\section*{Softening law for a fold in a floating film}

\textbf{Model and conventions.} A carrier film for a two-dimensional channel floats on a liquid. It is infinite, inextensible and bends in one plane, with stiffness $D$ per unit width; the liquid has specific weight $K$. The end force $F$ per unit width is positive in compression, and $\Delta$ is the end shortening. The loads are $F$ and the hydrostatic pressure.

Lengths are measured in $a=(D/K)^{1/4}$ and forces per unit width in $\sqrt{DK}$, so $P=F/\sqrt{DK}$ and $\delta=\Delta/a$. At arc length $s$ the film has slope angle $\phi$ and height $y$, with $x'=\cos\phi$ and $y'=\sin\phi$. For tangential force $T$ and normal force $Q$ in the film, equilibrium requires
\begin{equation}
T'=\phi' Q,\qquad Q'+\phi' T=y,\qquad Q=-\phi''.
\end{equation}
Since $T\to-P$ far away, $T=-P-\tfrac12\phi'^2$, and therefore
\begin{equation}
\phi'''+\tfrac12\phi'^3+P\phi'+y=0. \label{eq:balance}
\end{equation}

\textbf{Fold shape.} Take $0<k<1$, $q=\sqrt{1-k^2}$ and
\begin{equation}
\phi=4\arctan\frac{N}{W},\qquad N=k\sin qs,\qquad W=q\cosh ks. \label{eq:shape}
\end{equation}
For large $s$ this is a sum of the two modes $e^{-(k\pm iq)s}$. With $G=N^2+W^2$, the height that vanishes at infinity is
\begin{equation}
y=-\frac{4kq}{G}\left(q\cos qs\cosh ks+k\sin qs\sinh ks\right),
\end{equation}
because its derivative is $4NW(W^2-N^2)/G^2=\sin\phi$.

The functions satisfy $WW''+NN''=W'^2+N'^2$, which gives
\begin{equation}
\phi'''+\tfrac12\phi'^3=\frac4G\left[N'''W-NW'''-3(N''W'-N'W'')\right].
\end{equation}
Inserting $N$, $W$ and $y$ turns the left side of \eqref{eq:balance} into
\begin{equation}
\frac{4kq}{G}\,(P-2+4k^2)\left(q\cos qs\cosh ks-k\sin qs\sinh ks\right).
\end{equation}
It vanishes for all $s$ when $P=2-4k^2$.

\textbf{Shortening.} Integrating $x'=\cos\phi=1-8N^2W^2/G^2$ gives
\begin{equation}
x=s-\frac{2kq}{G}\left(q\sinh 2ks-k\sin 2qs\right).
\end{equation}
The last term tends to $\mp4k$ as $s\to\pm\infty$, so $\delta=8k$. Eliminating $k$ and restoring units,
\begin{equation}
F=\sqrt{DK}\left[2-\frac{1}{16}\left(\frac{\Delta}{a}\right)^2\right]. \label{eq:law}
\end{equation}
Contact forces are absent from \eqref{eq:balance}, so the law holds for this fold until self-contact. If $k<\sin(\pi/8)$, then $|\phi|<\pi/2$ and $x$ increases along the film; there is no self-contact for $\delta<8\sin(\pi/8)=$ 3.06.

\textbf{Numbers.} Assume $D=$ 3 × 10⁻¹⁰ J and $K=$ 10⁴ N/m$^3$. Then $a=$ 0.416 mm and $\sqrt{DK}=$ 1.73 mN/m.

Energy gives a separate comparison. Let $U$ be the bending plus liquid energy per unit width, in units of $\sqrt{DK}\,a$. Along the equilibria $dU=P\,d\delta$, so \eqref{eq:law} requires
\begin{equation}
U=\int_{-\infty}^{\infty}\left(\tfrac12\phi'^2+\tfrac12y^2\cos\phi\right)ds
=2\delta-\frac{\delta^3}{48}.
\end{equation}
The table evaluates the integral from the two-mode shape and the polynomial from the law.

\begin{center}
\begin{tabular}{ccccc}
$\Delta$ (mm) & $k$ & $F$ (mN/m) & $U$, integral & $U$, law\\
\hline
0.600 & 0.180 & 3.24 & 2.8209 & 2.8209\\
0.900 & 0.270 & 2.96 & 4.1144 & 4.1144\\
1.20 & 0.360 & 2.56 & 5.2673 & 5.2673
\end{tabular}
\end{center}

All three rows lie below the bound that excludes self-contact. The force falls as the fold grows, while the fold depth $|y(0)|=4k$ stays at half the end shortening.

How does the film's profile change as the end shortening grows? The film height is plotted against arc length for the three shortenings in the table, with $D=$ 3 × 10⁻¹⁰ J and $K=$ 10⁴ N/m$^3$ held fixed. The central trough deepens with shortening, while the ripples beside it die out over a shorter length, so the deformation gathers into the fold.

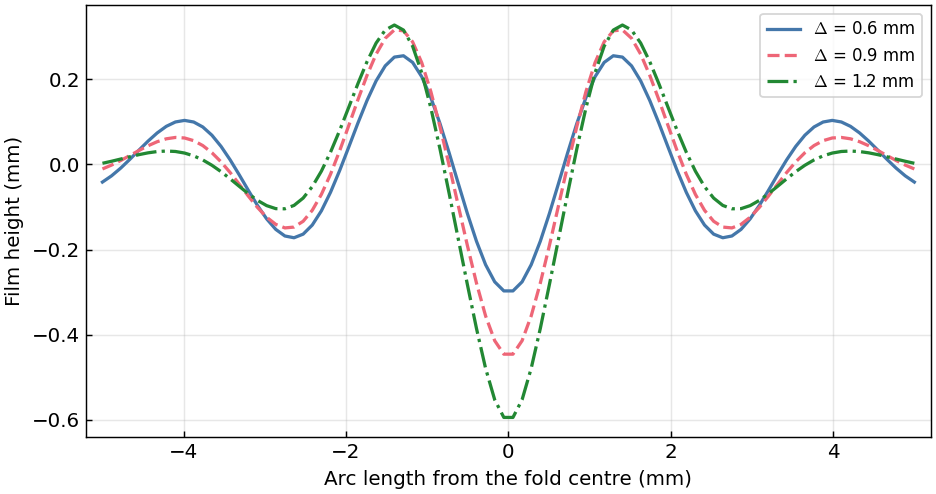

